\section*{Steric factor implied by the orientation ratio of linear oxidation rates}

\begin{quote}
If the interface rate constant is the density of available bonds times a reactivity per bond, the (111) to (100) reactivity ratio is $\sqrt{3}$ times the ratio of the linear rate constants. At equal activation energies it is a ratio of steric factors.
\end{quote}

Three premises stand behind every phrase of this statement. Silicon is modelled as a diamond lattice of cubic edge $a$. The interface is flat and parallel to a (100) or a (111) plane. Each silicon atom converted to SiO$_2$ takes up one O$_2$ molecule.

\subsection*{Beside ``linear rate constants'': what their ratio measures}

\textbf{Problem 1.} Oxygen diffuses with constant diffusivity $D$ through an oxide of thickness $x$. Its concentration at the outer face is held at the solubility $C^*$. At the interface, where its concentration is $C_i$, it is consumed with the flux $kC_i$. The profile is quasi-steady, no oxygen reacts inside the oxide, and a unit volume of oxide takes up $N_1$ molecules. Find the growth law and relate the linear rate constant to $k$.

\textbf{Solution.} The diffusion flux equals the reaction flux:
\begin{equation}
F=D\,\frac{C^*-C_i}{x}=kC_i ,\qquad C_i=\frac{C^*}{1+kx/D}.
\end{equation}
With $N_1\,dx/dt=F$ this gives $(1+kx/D)\,dx=(kC^*/N_1)\,dt$. Integrate from the thickness $x_0$ at $t=0$ and multiply by $2D/k$:
\begin{equation}
x^2-x_0^2+A\,(x-x_0)=Bt,\qquad A=\frac{2D}{k},\qquad B=\frac{2DC^*}{N_1}.
\end{equation}
The growth rate $B/(2x+A)$ tends to $B/A=kC^*/N_1$ as $x\to0$. This is the linear rate constant, and $D$ has dropped out of it. Take $D$, $C^*$ and $N_1$ to be the same on both faces at a given temperature and pressure. Then
\begin{equation}\label{eq:ratio}
R\equiv\frac{(B/A)_{111}}{(B/A)_{100}}=\frac{k_{111}}{k_{100}} .
\end{equation}
Keep $R$ apart from a ratio of thicknesses. For $x_0=0$ the thickness is $x=\tfrac12(\sqrt{A^2+4Bt}-A)$. The thickness ratio therefore tends to $R$ as $t\to0$, but to 1 as $t\to\infty$, where $x/\sqrt{Bt}\to1$ on both faces.

\subsection*{Beside ``density'': the bonds that cross a plane}

\textbf{Problem 2.} The diamond lattice has one sublattice $\alpha$ at the points $\tfrac a2(i,j,l)$, with integers of even sum, and a second sublattice $\beta$ displaced from it by $\tfrac a4(1,1,1)$. Each $\alpha$ atom is bonded to four $\beta$ atoms along
\begin{equation}\label{eq:bonds}
\tfrac a4(1,1,1),\quad \tfrac a4(1,-1,-1),\quad \tfrac a4(-1,1,-1),\quad \tfrac a4(-1,-1,1).
\end{equation}
Count the bonds per unit area that cross a (100) plane and a (111) plane lying between atomic layers.

\textbf{Solution.} Each sublattice holds $4/a^3$ atoms per unit volume. If its layers repeat with the period $h$, one layer holds $\sigma=4h/a^3$ atoms per unit area. Along $[100]$ the $\alpha$ atoms lie at the heights $ia/2$. Along $[111]$ they lie at $(i+j+l)\,a/(2\sqrt3)$, and the sum is even. Hence
\begin{equation}
h_{100}=\frac a2,\quad \sigma_{100}=\frac{2}{a^2},\qquad
h_{111}=\frac{a}{\sqrt3},\quad \sigma_{111}=\frac{4}{\sqrt3\,a^2}.
\end{equation}
Every bond has one $\alpha$ end, so projecting the four vectors \eqref{eq:bonds} on the normal accounts for all bonds.

On $[100]$ the projections are $a/4$ times $1,1,-1,-1$. All gaps between layers have the width $a/4$, and each is crossed by two bonds per atom of the adjoining $\alpha$ layer:
\begin{equation}
n_0=2\sigma_{100}=\frac{4}{a^2}.
\end{equation}
On $[111]$ the projections are $h_{111}/4$ times $3,-1,-1,-1$. Two kinds of gap alternate: a wide one of width $\tfrac34h_{111}$, crossed by one bond per $\alpha$ atom, and a narrow one of width $\tfrac14h_{111}$, crossed by three. Their bond densities are
\begin{equation}
n_{\mathrm w}=\sigma_{111}=\frac{4}{\sqrt3\,a^2},\qquad
n_{\mathrm n}=3\sigma_{111}=\frac{4\sqrt3}{a^2}.
\end{equation}
Both stackings return the same number of bonds per unit volume, $n_0/(a/4)=(n_{\mathrm w}+n_{\mathrm n})/h_{111}=16/a^3$, which is two for each of the $8/a^3$ atoms.

\subsection*{Beside ``$\sqrt3$ times'': the step itself}

\textbf{Problem 3.} Call a bond available if it crosses the interface plane, and place that plane in the gap that the fewest bonds cross. With $n$ the areal density of available bonds, define the reactivity per bond $r$ by $k=nr$. Find $S\equiv r_{111}/r_{100}$ in terms of $R$.

\textbf{Solution.} The rule selects the wide gap on (111), and on (100) all gaps are alike:
\begin{equation}\label{eq:avail}
n_{100}=\frac{4}{a^2},\qquad n_{111}=\frac{4}{\sqrt3\,a^2},\qquad \frac{n_{100}}{n_{111}}=\sqrt3 .
\end{equation}
Since $k$ is a velocity, $r$ is a volume per unit time, and $rC_i=F/n$ is the number of molecules consumed per available bond and unit time. Insert $k=nr$ in \eqref{eq:ratio}:
\begin{equation}\label{eq:main}
R=\frac{n_{111}}{n_{100}}\,S,\qquad\text{so}\qquad S=\sqrt3\,R .
\end{equation}
The lattice constant cancels, as $C^*$ and $N_1$ did before it. Equal reactivities would give $R=1/\sqrt3$, with (111) the slower face. A ratio $R>1$ thus requires the reactivity first to make up for the smaller number of bonds on (111) and then to supply the factor $R$.

\subsection*{Beside ``available'': the factor belongs to the count}

\textbf{Problem 4.} Repeat the last step with three other rules: (a) the (111) plane lies in the narrow gap; (b) the plane lies at a uniformly random height, and the count is averaged; (c) the atoms of one layer are counted in place of bonds.

\textbf{Solution.} Under each rule the reactivity ratio is $R$ times the (100) density over the (111) density. Rules (a) and (b) leave the (100) density at $4/a^2$. Rule (a) takes $n_{\mathrm n}$ on (111). Rule (b) weights the two gaps by their widths:
\begin{equation}
\bar n=\tfrac34n_{\mathrm w}+\tfrac14n_{\mathrm n}=\frac{2\sqrt3}{a^2}.
\end{equation}
Rule (c) takes $\sigma_{100}$ and $\sigma_{111}$. The three results are
\begin{equation}\label{eq:other}
S_{\mathrm a}=\frac{R}{\sqrt3},\qquad S_{\mathrm b}=\frac{2R}{\sqrt3},\qquad S_{\mathrm c}=\frac{\sqrt3\,R}{2}.
\end{equation}
The growth law contains $n$ and $r$ through their product, so all four rules describe the same growth curves. The choice of the wide gap is a premise of \eqref{eq:main}, and a value of $R$ cannot confirm it.

\subsection*{Beside ``per bond'': what is charged to one bond}

\textbf{Problem 5.} Let the interface advance by crossing the gaps one after another. At a given $C_i$, the same on both faces, let the mean crossing times be $\tau_0$ for a (100) gap, $\tau_{\mathrm w}$ for a wide gap and $\tau_{\mathrm n}$ for a narrow gap. Express $S$, defined with the densities \eqref{eq:avail}, through these times.

\textbf{Solution.} The interface moves into the crystal with the mean speeds
\begin{equation}
v_{100}=\frac{a}{4\tau_0},\qquad v_{111}=\frac{a}{\sqrt3\,(\tau_{\mathrm w}+\tau_{\mathrm n})}.
\end{equation}
Each silicon atom takes one molecule, so $F=8v/a^3$. Dividing by $n$ gives
\begin{equation}\label{eq:times}
r_{100}C_i=\frac{1}{2\tau_0},\qquad r_{111}C_i=\frac{2}{\tau_{\mathrm w}+\tau_{\mathrm n}},\qquad S=\frac{4\tau_0}{\tau_{\mathrm w}+\tau_{\mathrm n}} .
\end{equation}
The factor 4 is a count of molecules. One (100) step converts one layer, with two available bonds per atom, and uses half a molecule per available bond. One (111) period converts two layers, with one available bond per pair of atoms, and uses two molecules per available bond.

Thus $r$ charges the whole oxygen uptake to the available bonds, including the uptake in the narrow gaps. Three equal crossing times give $S=2$. In the limit $\tau_{\mathrm n}\to0$ one finds $\tau_{\mathrm w}=4\tau_0/S$, which exceeds $\tau_0$ for $S<4$. A larger reactivity per bond therefore does not imply that the gap with the available bonds is crossed sooner.

\subsection*{Beside ``steric factors'': from reactivity to geometry}

\textbf{Problem 6.} Let the interface keep the densities \eqref{eq:avail} as it advances. Each available bond meets molecules at the rate $ZC_i$, with the same coefficient $Z$ on both faces. An encounter succeeds if its geometry is acceptable, with a probability $p$ called the steric factor, and if it independently passes a barrier $E$, with probability $\exp(-E/k_BT)$. Here $T$ is the absolute temperature and $k_B$ is Boltzmann's constant. Each success binds one molecule. Find the ratio of the steric factors at equal barriers, and bound $p_{100}$.

\textbf{Solution.} The encounter rate times the two probabilities is $rC_i$, so $r=Zp\exp(-E/k_BT)$. With the sign convention $\Delta E=E_{100}-E_{111}$,
\begin{equation}\label{eq:arr}
\sqrt3\,R=S=\frac{p_{111}}{p_{100}}\exp\!\left(\frac{\Delta E}{k_BT}\right).
\end{equation}
Set $\Delta E=0$ and use $p_{111}\le1$:
\begin{equation}\label{eq:steric}
\frac{p_{111}}{p_{100}}=\sqrt3\,R,\qquad p_{100}\le\frac{1}{\sqrt3\,R}.
\end{equation}
No positive lower bound follows, because scaling both steric factors down together leaves $R$ unchanged.

To turn the bound into an angle, let the directions of approach be uniform in solid angle over the hemisphere on the oxide side. Let those within a cone of half-angle $\theta$ about the normal be acceptable. The cone subtends $2\pi(1-\cos\theta)$ and the hemisphere $2\pi$, so $p=1-\cos\theta$. For $S\ge1$ this gives
\begin{equation}\label{eq:cone}
\theta_{100}\le\arccos\left(1-\frac1S\right).
\end{equation}

\subsection*{Beside ``equal activation energies'': how to test the premise}

\textbf{Problem 7.} Take the steric factors and barriers to be independent of temperature. Separate them using $R_1=R(T_1)$ and $R_2=R(T_2)$. Then find $R_2$ from $R_1$ for equal barriers and for equal steric factors.

\textbf{Solution.} At one temperature, \eqref{eq:arr} is one equation for two unknowns. Divide its forms at the two temperatures and take the logarithm:
\begin{equation}
\Delta E=\frac{k_B\ln(R_1/R_2)}{1/T_1-1/T_2},\qquad
\frac{p_{111}}{p_{100}}=\sqrt3\,R_1\exp\!\left(-\frac{\Delta E}{k_BT_1}\right).
\end{equation}
The factor $\sqrt3$ cancels from $\Delta E$. The barrier difference is thus the same under every rule of Problem 4, while the steric ratio carries the rule with it.

Equal barriers give $R_2=R_1$. Equal steric factors give instead
\begin{equation}\label{eq:energy}
\Delta E=k_BT_1\ln(\sqrt3\,R_1),\qquad R_2=\frac{(\sqrt3\,R_1)^{T_1/T_2}}{\sqrt3}.
\end{equation}

\subsection*{Beside the whole statement: dry O$_2$ at 1000\,$^\circ$C}

\textbf{Problem 8.} For oxidation in dry O$_2$ at 1000\,$^\circ$C, take $R=1.68$ as the given datum of the exercise. Find the reactivity ratio of the model and its values under the other counting rules. Interpret it through crossing times, through barriers and through steric factors, and give the ratio $R$ that the last two readings predict at 900\,$^\circ$C.

\textbf{Solution.} Equation \eqref{eq:main} gives
\begin{equation}
S=\sqrt3\times 1.68=2.91.
\end{equation}
The other rules, by \eqref{eq:other}, give $S_{\mathrm a}=0.970$, $S_{\mathrm b}=1.94$ and $S_{\mathrm c}=1.45$. Since $S_{\mathrm a}<1<S$, moving the plane from the wide to the narrow gap reverses the order of the two reactivities.

\emph{Crossing times.} By \eqref{eq:times}, $\tau_{\mathrm w}+\tau_{\mathrm n}=1.37\,\tau_0$. One (111) period takes longer than one (100) step, but it is $4/\sqrt3=2.31$ times as deep. The quotient of these two numbers is $R$.

\emph{Equal steric factors.} At $T_1=1273.15$\,K the thermal energy is $k_BT_1=0.110$\,eV. By \eqref{eq:energy}, a barrier lower on (111) by $\Delta E=0.117$\,eV accounts for all of $S$. The ratio of linear rate constants then rises to 1.84 at 900\,$^\circ$C.

\emph{Equal barriers.} The ratio of linear rate constants stays at 1.68 at 900\,$^\circ$C, so a second temperature distinguishes the two readings. By \eqref{eq:steric}, $p_{100}\le 0.344$, and in the cone model \eqref{eq:cone} the acceptance half-angle on (100) is at most 49.0$^\circ$. With the wide-gap count, a common encounter coefficient and one molecule bound per success, the steric factor of (111) relative to (100) is
\begin{equation}
\frac{p_{111}}{p_{100}}=\sqrt3\,R=2.91.
\end{equation}

How far apart do the two readings lie at a second temperature? The plot shows the ratio $R_2$ that each predicts against $T_2$, with the wide-gap count and with $R_1=1.68$ held fixed at 1000\,$^\circ$C. Equal barriers give a horizontal line, while equal steric factors give, by \eqref{eq:energy}, a falling curve that crosses it at the datum and lies 9.5\,\% above it at 900\,$^\circ$C.

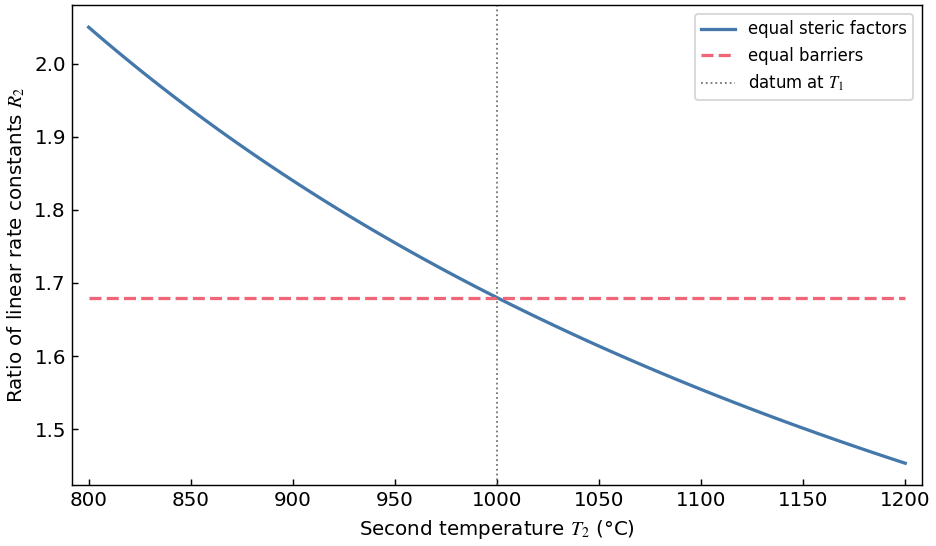

